# How is the expansion of the dilute two-dimensional Fermi gas derived?

## Question

For a two-component Fermi gas in two dimensions with short-range interactions, the Bloom and Engelbrecht–Randeria expansion gives the energy and the Fermi-liquid parameters as series in $g=1/\ln(E_b/2E_F)$, where $E_b$ is the two-body binding energy and $E_F$ the Fermi energy. How do I get $E/N$, $\mu$, $m^*/m$, $Z$ and $F_0^s$ through order $g^2$ from the Hamiltonian? My second-order integrals diverge logarithmically, and I do not see how the cutoff drops out or where the factors of $\ln 2$ come from. And what are the numbers for $^6$Li in a single lattice layer, given the oscillator length $l_z$ and the three-dimensional scattering length $a$?

## Answer

The cutoff drops out once the bare coupling is eliminated in favour of the two-body scattering amplitude. After that, the energy and the residue $Z$ follow from the Lindhard function written in elliptic coordinates, and $m^*$ and $F_0^s$ follow from the second derivative of the energy with respect to the occupation numbers.

### 1. Premises and conventions

**The gas.** There are $N$ fermions of mass $m$ in an area $A$, at zero temperature and in the thermodynamic limit, with two equally populated spin states. I set $\hbar=1$ until section 8. With $n=N/A$,

$$\epsilon_k=\frac{k^2}{2m},\qquad n=\frac{k_F^2}{2\pi},\qquad E_F=\frac{k_F^2}{2m},\qquad v_F=\frac{k_F}{m},\qquad \nu=\frac{m}{2\pi}.$$

Here $\nu$ is the density of states per spin and per area, so $n=2\nu E_F$. The symbol $E_F$ denotes the Fermi energy of the free gas at the same density, whose total energy is $E_0=NE_F/2$.

**The interaction.** Opposite spins interact through a contact potential of strength $U$:

$$H=\sum_{\mathbf k\sigma}\epsilon_k c^\dagger_{\mathbf k\sigma}c_{\mathbf k\sigma}+\frac UA\sum_{\mathbf k_1+\mathbf k_2=\mathbf k_3+\mathbf k_4}c^\dagger_{\mathbf k_3\uparrow}c^\dagger_{\mathbf k_4\downarrow}c_{\mathbf k_2\downarrow}c_{\mathbf k_1\uparrow}.$$

The relative momenta $|\mathbf k_1-\mathbf k_2|/2$ and $|\mathbf k_3-\mathbf k_4|/2$ are restricted to values below a cutoff $\Lambda\gg k_F$. A cutoff on relative momenta preserves Galilean invariance.

**The state.** The state is the normal Fermi liquid that develops perturbatively from the filled Fermi sea. Bound pairs and superfluid order are excluded by assumption. Every quantity is expanded as a formal power series in $g$, with $|g|\ll1$, and the limit $\Lambda\to\infty$ is taken in each coefficient.

### 2. The two-body problem fixes the coupling

Two particles with relative momentum $\kappa$ have relative energy $\mathcal E=\kappa^2/m$. A sum $A^{-1}\sum_{\boldsymbol\kappa}$ therefore becomes $(\nu/2)\int d\mathcal E$, with upper limit $E_\Lambda=\Lambda^2/m$. For a contact potential the Born series of the $T$ matrix is geometric, and for $\mathcal E\ll E_\Lambda$ its sum is

$$\frac1{T(\mathcal E)}=\frac1U-\frac\nu2\int_0^{E_\Lambda}\frac{d\mathcal E'}{\mathcal E-\mathcal E'+i0}=\frac1U+\frac\nu2\left[\ln\frac{E_\Lambda}{\mathcal E}+i\pi\right].$$

Define the energy $E_b$ by $1/U=(\nu/2)\ln(E_b/E_\Lambda)$. The cutoff then disappears from the amplitude:

$$T(\mathcal E)=\frac{2/\nu}{\ln(E_b/\mathcal E)+i\pi}.\tag{1}$$

Continued to $\mathcal E=E_be^{i\pi}$, this expression has a pole, so $E_b$ is the binding energy of the zero-range model. My convention for the two-dimensional scattering length is $E_b=1/(ma_{2D}^2)$. The expansion parameter is the inverse of the logarithm in (1) at $\mathcal E=2E_F$:

$$g=\frac1{\ln(E_b/2E_F)}=-\frac1{2\ln(k_Fa_{2D})},\qquad n\frac{dg}{dn}=g^2.\tag{2}$$

The derivative follows from $E_F\propto n$. Positive $g$, or $k_Fa_{2D}<1$, describes the repulsive branch of unbound particles, and negative $g$ the attractive gas without pairing.

Write $u=\nu U$ and $L=\ln(\Lambda/k_F)$. Since $E_\Lambda/2E_F=\Lambda^2/k_F^2$, the definition of $E_b$ reads $2/u=1/g-2L$, or

$$u=\frac{2g}{1-2gL}=2g+4g^2L+O(g^3).\tag{3}$$

The term $4g^2L$ is the one that will cancel the divergence of second order.

### 3. The Lindhard function in elliptic coordinates

Let $n_{\mathbf k}$ be the occupation number of the Fermi sea, and let $\Delta=\epsilon_{\mathbf k+\mathbf q}-\epsilon_{\mathbf k}$ be the energy of a particle–hole pair. At imaginary frequency $i\Omega$, the response function of one spin species, defined to be positive, is

$$\chi(q,\Omega)=\frac1A\sum_{\mathbf k}n_{\mathbf k}(1-n_{\mathbf k+\mathbf q})\frac{2\Delta}{\Omega^2+\Delta^2}=\frac2A\,\mathrm{Re}\sum_{\mathbf k}\frac{n_{\mathbf k}}{\Delta+i\Omega}.\tag{4}$$

The term with two occupation numbers has dropped out because the substitution $\mathbf k\to-\mathbf k-\mathbf q$ reverses the sign of $\Delta$. Introduce

$$x=\frac q{2k_F},\qquad y=\frac\Omega{v_Fq},\qquad z=x+iy,\qquad t=\frac k{k_F}.$$

Then $\Delta+i\Omega=v_Fq\,(z+t\cos\varphi)$, where $\varphi$ is the angle between $\mathbf k$ and $\mathbf q$. The angular average is

$$\int_0^{2\pi}\frac{d\varphi}{2\pi}\,\frac1{z+t\cos\varphi}=\frac1{\sqrt{z^2-t^2}},\tag{5}$$

with the branch of the root that tends to $z$ at large $|z|$. The radial integral is $\int_0^1t\,dt/\sqrt{z^2-t^2}=z-\sqrt{z^2-1}$, and it carries the factor $k_F^2/2\pi$ from the momentum sum. Hence

$$\chi=\frac\nu x\,\mathrm{Re}\left[z-\sqrt{z^2-1}\right].$$

Now set $z=\cosh(\xi+i\eta)$, that is,

$$x=\cosh\xi\cos\eta,\qquad y=\sinh\xi\sin\eta.$$

The half-plane $x>0$ corresponds to $\xi\ge0$ and $|\eta|<\pi/2$. In these coordinates $z-\sqrt{z^2-1}=e^{-\xi-i\eta}$. The factor $\cos\eta$ of its real part cancels against the one in $x$, leaving

$$\chi=\nu\,\frac{e^{-\xi}}{\cosh\xi}=\nu\,(1-\tanh\xi).\tag{6}$$

The segment $y=0$, $x\le1$ is the line $\xi=0$. The static response is therefore constant there:

$$\chi(q,0)=\frac2A\,\mathrm P\!\sum_{\mathbf k}\frac{n_{\mathbf k}}{\Delta}=\nu\qquad(0<q\le2k_F),\tag{7}$$

where $\mathrm P$ denotes the principal value.

The Jacobian of the map is $J=|\sinh(\xi+i\eta)|^2=\sinh^2\xi+\sin^2\eta$. With $q=2k_Fx$ and $d\Omega=v_Fq\,dy$, the integration measure for a function already averaged over the direction of $\mathbf q$ becomes

$$\frac{d^2q\,d\Omega}{(2\pi)^3}\;\to\;\frac{2v_Fk_F^3}{\pi^2}\,x^2J\,d\xi\,d\eta.\tag{8}$$

### 4. Energy and chemical potential

Rayleigh–Schrödinger perturbation theory gives the first two corrections to the energy as

$$E_1=\frac UA N_\uparrow N_\downarrow,\qquad E_2=\frac{U^2}{A^2}\sum\frac{n_{1\uparrow}n_{2\downarrow}(1-n_{3\uparrow})(1-n_{4\downarrow})}{\epsilon_1+\epsilon_2-\epsilon_3-\epsilon_4},\tag{9}$$

where the labels stand for momenta with $\mathbf k_1+\mathbf k_2=\mathbf k_3+\mathbf k_4$. With $N_\uparrow=N_\downarrow=N/2$ and $n=2\nu E_F$, the first order is $E_1=uE_0$.

In the second order put $\mathbf k_3=\mathbf k_1+\mathbf q$ and $\mathbf k_4=\mathbf k_2-\mathbf q$. The denominator is then $-(\Delta+\Delta')$, with one positive particle–hole energy for each spin. The relative momentum of the intermediate pair differs from $\mathbf q$ by at most $k_F$, and the summand falls as $1/q^2$ at large $q$. Replacing the cutoff by $q<\Lambda$ thus changes $E_2$ by an amount that vanishes as $\Lambda\to\infty$.

The two spins are separated by the identity

$$\frac2{\Delta+\Delta'}=\int_{-\infty}^\infty\frac{d\Omega}{2\pi}\,\frac{2\Delta}{\Omega^2+\Delta^2}\,\frac{2\Delta'}{\Omega^2+\Delta'^2}.$$

Each of the sums over $\mathbf k_1$ and $\mathbf k_2$ now reproduces (4), so

$$\frac{E_2}A=-\frac{U^2}2\int\frac{d^2q\,d\Omega}{(2\pi)^3}\,\chi^2.$$

Insert (6) and (8), use $x\chi=\nu e^{-\xi}\cos\eta$, and divide by $E_0/A=v_Fk_F^3/8\pi$:

$$\frac{E_2}{E_0}=-\frac{8u^2}\pi\int_{-\pi/2}^{\pi/2}d\eta\,\cos^2\eta\int_0^{\xi_m}d\xi\,e^{-2\xi}\left(\sinh^2\xi+\sin^2\eta\right).$$

The upper limit is set by $\cosh\xi_m\cos\eta=\Lambda/2k_F$, which for large $\Lambda$ gives $\xi_m=L-\ln\cos\eta$. Because $e^{-2\xi}\sinh^2\xi=(1-2e^{-2\xi}+e^{-4\xi})/4$, the inner integral in this limit is

$$\frac{L-\ln\cos\eta}4-\frac3{16}+\frac{\sin^2\eta}2.$$

For the outer integral, take the real part of the series of $\ln(1+e^{2i\eta})$ to get

$$\ln\cos\eta=-\ln2+\sum_{j\ge1}\frac{(-1)^{j+1}}j\cos2j\eta.\tag{10}$$

Over $|\eta|<\pi/2$, the integrals of $\cos^2\eta$ and $\cos^2\eta\sin^2\eta$ are $\pi/2$ and $\pi/8$. By (10) and $\cos^2\eta=(1+\cos2\eta)/2$, the integral of $\cos^2\eta\,\ln\cos\eta$ is $\pi/4-(\pi/2)\ln2$, which is the source of the $\ln2$ in the energy. Adding the pieces gives

$$\frac{E_2}{E_0}=-u^2\left(L+\ln2-\frac34\right).$$

Now substitute (3) in $E/E_0=1+u+E_2/E_0$. The first order supplies $2g+4g^2L$, and the second order supplies $-4g^2L+(3-4\ln2)g^2$. The cutoff cancels:

$$\frac EN=\frac{E_F}2\left[1+2g+(3-4\ln2)g^2\right].\tag{11}$$

The chemical potential is $\mu=d(E/A)/dn$. The prefactor $nE_F/2$ of the energy density is proportional to $n^2$, so $\mu/E_F$ equals the bracket in (11) plus half of its derivative with respect to $\ln n$. By (2), the term $2g$ contributes an extra $g^2$, while the derivative of the $g^2$ term is of third order. Thus

$$\mu=E_F\left[1+2g+4(1-\ln2)g^2\right].\tag{12}$$

A second differentiation, with $E_F/n=1/2\nu$, adds $2g^2$ to the bracket:

$$\frac{d\mu}{dn}=\frac1{2\nu}\left[1+2g+(6-4\ln2)g^2\right].\tag{13}$$

### 5. The Landau interaction function

Regard (9) as a functional of arbitrary quasiparticle occupations, with the denominator read as a principal value. The Landau function is

$$f_{\sigma\sigma'}(\mathbf k,\mathbf p)=A\,\frac{\partial^2E}{\partial n_{\mathbf k\sigma}\,\partial n_{\mathbf p\sigma'}},$$

taken at fixed $U$ and $\Lambda$. Both momenta lie on the Fermi circle, at an angle $0<\theta<\pi$ to each other. Their difference and sum have magnitudes $q=2k_F\sin(\theta/2)$ and $Q=2k_F\cos(\theta/2)$.

The term of $E_2$ with four occupation numbers changes sign under $(1,2)\leftrightarrow(3,4)$ and sums to zero. What remains is

$$E_2=\frac{U^2}{A^2}\,\mathrm P\!\sum\frac{n_{1\uparrow}n_{2\downarrow}\,(1-n_{3\uparrow}-n_{4\downarrow})}{\epsilon_1+\epsilon_2-\epsilon_3-\epsilon_4}.$$

**Parallel spins.** Two derivatives with respect to up-spin occupations must act on $n_{1\uparrow}n_{3\uparrow}$. For $\mathbf k_1=\mathbf k$ and $\mathbf k_3=\mathbf p$, the energies $\epsilon_1$ and $\epsilon_3$ cancel, and $\mathbf k_4=\mathbf k_2+\mathbf k-\mathbf p$. The remaining sum is

$$\frac{U^2}A\,\mathrm P\!\sum_{\mathbf k_2}\frac{n_2}{\epsilon_4-\epsilon_2}=\frac{U^2}2\chi(q,0).$$

The assignment $\mathbf k_1=\mathbf p$, $\mathbf k_3=\mathbf k$ gives the same value. Since $q\le2k_F$, equation (7) applies, and

$$f_{\uparrow\uparrow}=U^2\nu.\tag{14}$$

**Opposite spins.** The first order contributes $U$. In the second order, the pair $(\mathbf k,\mathbf p)$ can be identified with the labels $(3,2)$, $(1,4)$ or $(1,2)$. The first two choices lead to the particle–hole sum just evaluated and give $U^2\nu/2$ each. The third gives a particle–particle sum, so that

$$f_{\uparrow\downarrow}=U+U^2(\nu+B),\qquad B=\frac1A\,\mathrm P\!\sum_{\mathbf k'}\frac{1-n_{\mathbf k'}-n_{\mathbf Q-\mathbf k'}}{2E_F-\epsilon_{\mathbf k'}-\epsilon_{\mathbf Q-\mathbf k'}}.$$

The part of $B$ without occupation numbers is the real part of the two-body integral of section 2, at the relative energy $\mathcal E=2E_F\sin^2(\theta/2)$:

$$B_{\rm vac}=-\frac\nu2\ln\frac{E_\Lambda}{\mathcal E}=-\nu L+\nu\ln\sin\frac\theta2.$$

The two terms with occupation numbers are equal, by the substitution $\mathbf k'\to\mathbf Q-\mathbf k'$. With $w=k'^2/k_F^2$ and $\varphi$ the angle between $\mathbf k'$ and $\mathbf Q$, their sum is

$$B_{\rm med}=\nu\int_0^1dw\;\mathrm P\!\int_0^{2\pi}\frac{d\varphi}{2\pi}\,\frac1{\alpha-\beta\cos\varphi},$$

where $\alpha=w+\cos\theta$ and $\beta=2\sqrt w\cos(\theta/2)$. The real part of (5) shows that the angular average is $\mathrm{sgn}(\alpha)/\sqrt{\alpha^2-\beta^2}$ for $\alpha^2>\beta^2$, and zero for $\alpha^2<\beta^2$. Here

$$\alpha^2-\beta^2=(1-w)^2-\sin^2\theta,$$

so the contributing range is $0<w<1-\sin\theta$. In that range $\alpha$ cannot vanish, and it keeps the sign that it has at $w=0$, which is the sign of $\cos\theta$. Therefore

$$B_{\rm med}=\nu\,\mathrm{sgn}(\cos\theta)\,\mathrm{arcosh}\frac1{\sin\theta}=\nu\ln\frac{1+\cos\theta}{\sin\theta}=\nu\ln\cot\frac\theta2.$$

The sines cancel in the total, $B=-\nu L+\nu\ln\cos(\theta/2)$. Inserting (3) removes the cutoff a second time, and together with (14) we have

$$\nu f_{\uparrow\uparrow}=4g^2,\qquad\nu f_{\uparrow\downarrow}=2g+4g^2\left[1+\ln\cos\frac\theta2\right].\tag{15}$$

The logarithm diverges at $\theta=\pi$, where the total momentum of the pair vanishes. The singularity is integrable, so the angular harmonics of (15) are finite.

### 6. Effective mass and Landau parameters

Let $v^*=k_F/m^*$ be the quasiparticle velocity and $\nu^*=m^*/2\pi$. I use the convention

$$F^{s,a}(\theta)=\nu^*\left(f_{\uparrow\uparrow}\pm f_{\uparrow\downarrow}\right),\qquad F_j^{s,a}=\int_0^\pi\frac{d\theta}\pi\,F^{s,a}(\theta)\cos j\theta.$$

Two deformations of the Fermi circle connect these parameters to $m^*$ and $d\mu/dn$.

First, shift the whole sea by a small momentum $\delta k$. The circle moves outward by $\delta k\cos\theta$, with $\theta$ measured from the direction of the shift. A quasiparticle carried along at $\theta=0$ gains $v^*\delta k$ from its own dispersion and $F_1^sv^*\delta k$ from its interaction with the displaced sea. By Galilean invariance the total is $k_F\delta k/m$.

Second, enlarge the radius by $\delta k$ for both spins. The density rises by $2\nu^*v^*\delta k$, and the energy of a quasiparticle on the new circle rises by $(1+F_0^s)v^*\delta k$. The two deformations give, respectively,

$$\frac{m^*}m=1+F_1^s,\qquad\frac{d\mu}{dn}=\frac{1+F_0^s}{2\nu^*}.\tag{16}$$

The first-order term of (15) does not depend on $\theta$, so $F_1^s$ and $m^*/m-1$ begin at order $g^2$. Replacing $\nu^*$ by $\nu$ in the definition of $F^{s,a}$ then changes these functions at third order. Through second order,

$$F^s(\theta)=2g+4g^2\left[2+\ln\cos\frac\theta2\right],\qquad F^a(\theta)=-2g-4g^2\ln\cos\frac\theta2.$$

By (10) with $\eta=\theta/2$, the average of $\ln\cos(\theta/2)$ is $-\ln2$, and its average with weight $\cos\theta$ is $1/2$. It follows that

$$F_0^s=2g+4(2-\ln2)g^2,\qquad F_0^a=-2g+4\ln2\;g^2,\tag{17}$$

$$F_1^s=2g^2,\qquad\frac{m^*}m=1+2g^2.\tag{18}$$

These values can be checked against section 4. The second relation in (16) gives

$$2\nu\frac{d\mu}{dn}=\frac{1+F_0^s}{1+F_1^s}=1+2g+(6-4\ln2)g^2+O(g^3),$$

which agrees with (13), where the same quantity came from a different integral.

### 7. The quasiparticle residue

Write the Green's function as $G^{-1}=G_0^{-1}-\Sigma$, with $G_0(\mathbf k,i\omega)=1/(i\omega-\epsilon_k+E_F)$. The constant part of the self-energy, including the first-order term $Un/2$, is absorbed in the shift from $E_F$ to $\mu$. The residue of the quasiparticle pole is given by

$$Z^{-1}=1-\left.\frac{\partial\Sigma}{\partial(i\omega)}\right|_{k=k_F,\ \omega\to0}.$$

At second order there is one frequency-dependent diagram, in which the particle excites a particle–hole pair of the opposite spin:

$$\Sigma_2(\mathbf k,i\omega)=U^2\int\frac{d^2q\,d\Omega}{(2\pi)^3}\,G_0(\mathbf k+\mathbf q,i\Omega)\,\chi(q,\Omega-\omega).$$

To confirm the sign, take an empty state $\mathbf k+\mathbf q$ and one term of (4). The frequency integral then gives $1/(i\omega-\epsilon_{\mathbf k+\mathbf q}+E_F-\Delta)$, the energy denominator of second-order perturbation theory.

For $k=k_F$ we have $G_0^{-1}=-v_Fq\,(\bar z+\cos\varphi)$, where $\bar z=x-iy$. By (5), the average over the direction of $\mathbf q$ is

$$\langle G_0\rangle=-\frac1{v_Fq\,\sinh(\xi-i\eta)}=-\frac{\sinh\xi\cos\eta+i\cosh\xi\sin\eta}{v_Fq\,J}.$$

The external frequency appears in $\chi$ alone. Differentiating $z=\cosh(\xi+i\eta)$ at fixed $x$ gives $\partial\xi/\partial y=\cosh\xi\sin\eta/J$, and with (6),

$$\left.\frac{\partial\chi(q,\Omega-\omega)}{\partial\omega}\right|_{\omega=0}=\frac{\nu\sin\eta}{v_Fq\,J\cosh\xi}.$$

In the product of the last two expressions, the real part is odd in $\eta$ and integrates to zero. The imaginary part is $-\nu\sin^2\eta/(v_FqJ)^2$. The measure (8), divided by $(v_Fq)^2$, equals $(\nu/\pi)J\,d\xi\,d\eta$. Hence

$$\frac{\partial\Sigma_2}{\partial(i\omega)}=-\frac{u^2}\pi\int_0^\infty d\xi\int_{-\pi/2}^{\pi/2}d\eta\,\frac{\sin^2\eta}{\sinh^2\xi+\sin^2\eta}.$$

The integrand is bounded and decays exponentially in $\xi$, so the cutoff has been sent to infinity. Write the integrand as $1-\sinh^2\xi/J$ and use $\int d\eta/J=\pi/(\sinh\xi\cosh\xi)$. The inner integral is then $\pi(1-\tanh\xi)$, and the outer one is

$$\int_0^\infty(1-\tanh\xi)\,d\xi=\Big[\xi-\ln\cosh\xi\Big]_0^\infty=\ln2.$$

With $u^2=4g^2$ at this order,

$$Z=1-4\ln2\;g^2.\tag{19}$$

Equations (11), (12) and (17)–(19) are the requested expansion through $g^2$. They hold under the premises of section 1: zero temperature, equal populations, zero range, a normal state and $|g|\ll1$. For either sign of $g$, they give $m^*>m$ and $Z<1$.

The expansions (11), (12) and (17)–(19) are plotted against $g$, with a vertical line at $g$ = 0.122 for the lithium layer of section 8. The quantities $E/E_0$, $\mu/E_F$ and $1+F_0^s$ share the first-order line $1+2g$ and lie above it by $g^2$ times 0.23, 1.23 and 5.23, respectively, so the second order is barely visible in the energy and largest in $F_0^s$. The effective mass and the residue have no linear term and move away from 1 in opposite directions, symmetrically in $g$ at this order.

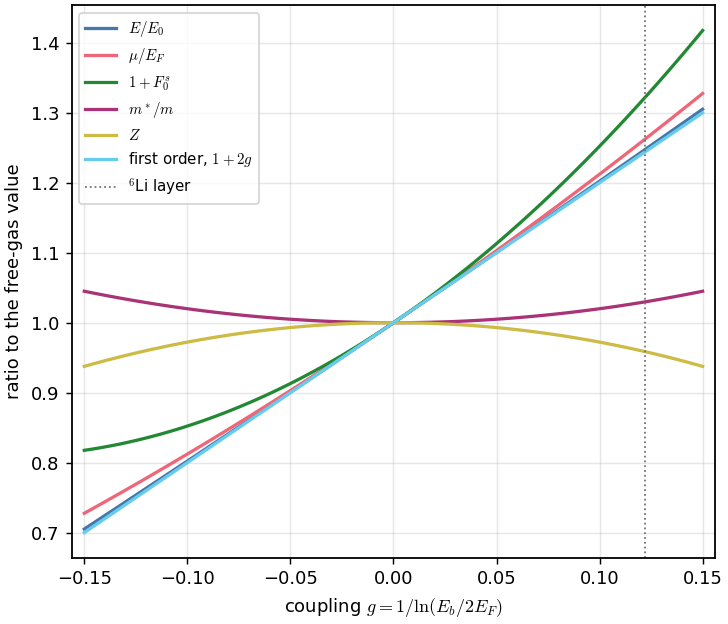

### 8. Lithium-6 in a single lattice layer

Restore $\hbar$. Model the layer as an isolated harmonic well of angular frequency $\omega_z$, with $l_z=\sqrt{\hbar/m\omega_z}$ defined by the atomic mass. The atoms have a three-dimensional zero-range interaction, meaning that the relative wave function is proportional to $1/r-1/a$ as $r\to0$. For $2E_F\ll\hbar\omega_z$, I take the layer to be described by the two-dimensional model with the same low-energy amplitude.

The relative motion has mass $m/2$, and the scattered wave is its Green's function with a source at the origin. At an energy $\lambda\hbar\omega_z$ below the lowest transverse level, this function is the Laplace transform of the imaginary-time propagator. Let $s$ be the imaginary time in units of $1/\omega_z$. At the origin, and with the zero-point energy removed, the confined propagator is the free three-dimensional one times $\sqrt{2s/(1-e^{-2s})}$. The free propagator at zero energy yields the singular term $1/r$. Subtracting it shows that the Green's function behaves as $1/r-W(\lambda)/l_z$, with

$$W(\lambda)=\int_0^\infty\frac{ds}{\sqrt{4\pi s^3}}\left[1-e^{-\lambda s}\sqrt{\frac{2s}{1-e^{-2s}}}\right].$$

For a collision at energy $\mathcal E$, continue to $\lambda=e^{-i\pi}\mathcal E/\hbar\omega_z$. Add the scattered wave with amplitude $b$ to an incident wave whose value at the origin is $\psi_0$. The boundary condition requires $\psi_0-bW/l_z=-b/a$, so $b$ is proportional to $1/(l_z/a-W)$.

To extract the behaviour at small $\lambda$, add and subtract $\int_0^\infty ds\,(e^{-\lambda s}-e^{-s})/s=-\ln\lambda$. Up to terms that vanish with $\lambda$, this gives $\sqrt{2\pi}\,W=\ln\lambda+C$, where

$$C=\int_0^\infty ds\left[\frac1{\sqrt{2s^3}}-\frac1{s\sqrt{1-e^{-2s}}}+\frac{1-e^{-s}}s\right].$$

Numerical integration gives $C$ = 1.245. The denominator $\sqrt{2\pi}\,(l_z/a-W)$ now has the form $\ln(E_b/\mathcal E)+i\pi$ of (1), provided that

$$E_b=\hbar\omega_z\exp\left(\sqrt{2\pi}\,\frac{l_z}a-C\right),\qquad a_{2D}=l_z\exp\left(\frac C2-\sqrt{\frac\pi2}\,\frac{l_z}a\right).\tag{20}$$

In the layer, $E_b$ is thus defined as the scale in the low-energy amplitude. Reading it as a binding energy needs the further condition $E_b\ll\hbar\omega_z$, because (20) was derived for small $|\lambda|$.

For the illustration, take the given mass $m$ = 6.015 amu. The assumed parameters of the model layer are a trap frequency $\omega_z/2\pi$ = 100 kHz, a scattering length $a$ = 50 nm and a total density $n$ = 5 × 10⁷ cm$^{-2}$.

These give $l_z$ = 130 nm and $E_F/h$ = 2.64 kHz. The largest relative energy in the Fermi sea is a fraction $2E_F/\hbar\omega_z$ = 0.0528 of the transverse level spacing. Equation (20) gives $a_{2D}$ = 9.37 nm, so $k_Fa_{2D}$ = 0.0166 and, by (2), $g$ = 0.122. The coupling is positive, so the model gas is on the repulsive branch.

| Quantity | Through order $g$ | Through order $g^2$ |
|---|---|---|
| $(E/N)/(E_F/2)$ | 1.244 | 1.247 |
| $\mu/E_F$ | 1.244 | 1.262 |
| $m^*/m$ | 1 | 1.030 |
| $Z$ | 1 | 0.959 |
| $F_0^s$ | 0.244 | 0.322 |
| $F_0^a$ | -0.244 | -0.203 |

Through second order, the model layer has an energy per particle $E/(Nh)$ = 1.65 kHz and a chemical potential $\mu/h$ = 3.33 kHz. The interaction raises the energy by 25% and the quasiparticle mass by 3.0%, and it lowers the residue by 4.1%.